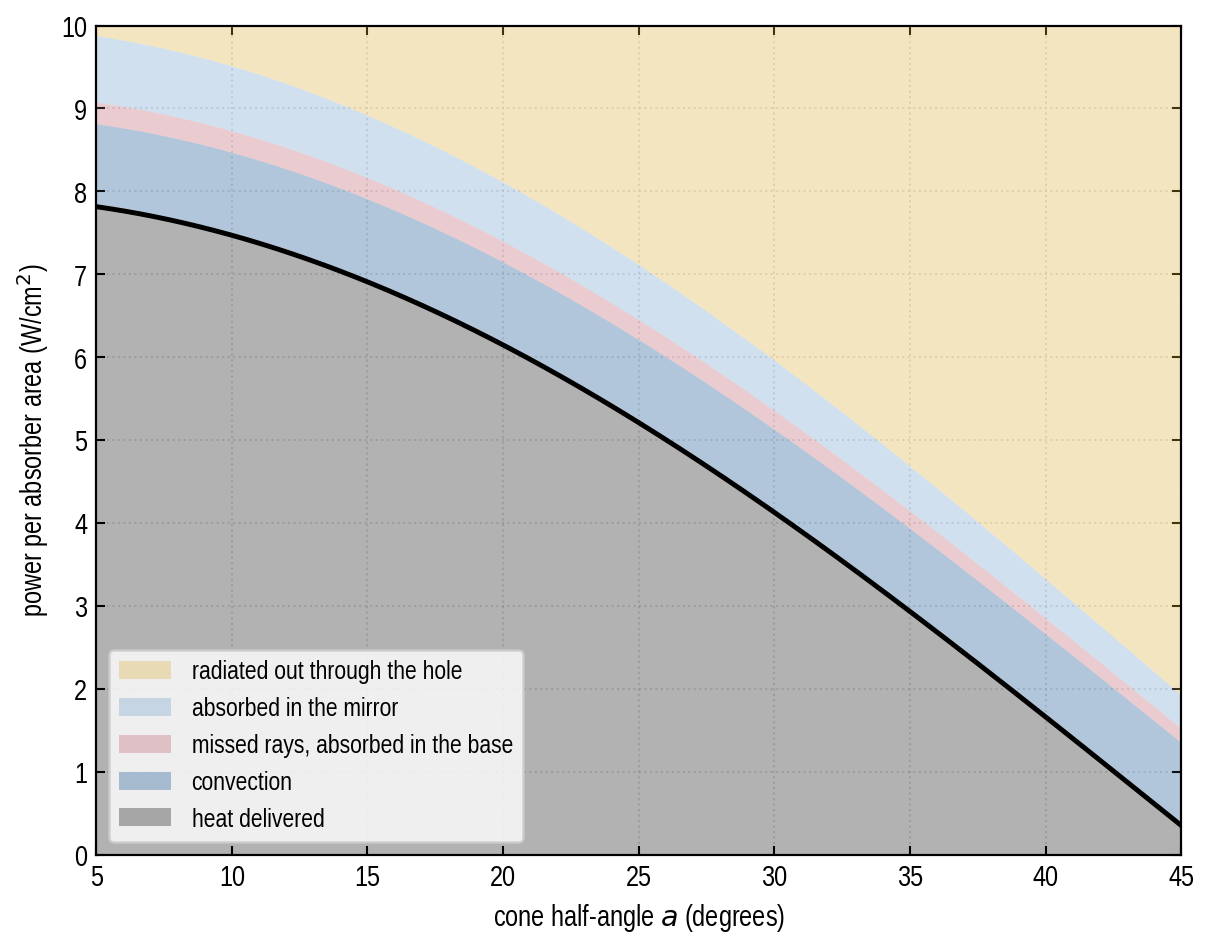

Suppose a solar thermophotovoltaic converter needs 7 W/cm² of heat from a black absorber at 1300 K, under 100 suns (10 W/cm²). The absorber is a small disc at the centre of a hemispherical mirror that returns its thermal emission, except through a hole of half-angle $a$. The figure shows a model energy budget for a mirror of 95% reflectance, with all the sunlight assumed to enter through the hole. How wide may the hole be?

A wide hole is worth having: the étendue it offers the incoming beam grows as $\sin^2 a$, which leaves room for imperfect concentrators and tracking. In air, the widest choice is where the black line falls to 7 W/cm². Evacuating the cavity removes convection, so the limit moves along the same level to the upper edge of the darker blue band, near 21°. Compare $\sin^2 a$ at the two crossings: vacuum roughly doubles the étendue available to the optics.

The vacuum needs a window, however, and its losses come out of the same budget. At any angle between the crossings, the height of the darker blue band's upper edge above 7 W/cm² is the solar power the window may waste, if its effect on the outgoing infrared is neglected. At 17° this is about 0.6 W/cm², or 6% of the sunlight. Uncoated glass reflects about 8%, so this design calls for an antireflection coating. At 21° almost nothing is left for any window.

If the requirement rises to 8 W/cm², narrowing the hole in air cannot meet it. At 5° the yellow band is already thinner than the gap between the black line and 8, so even recovering all of that radiation would fall short. Each of the other three loss bands is thicker than the gap, so the shortfall can be met by vacuum, a more reflective mirror, or a larger mirror around the same disc, which reduces the missed rays. The convective loss drawn here, 1 W/cm², could be wrong by a factor of two or more, so it should be established for the actual absorber before the hole is cut.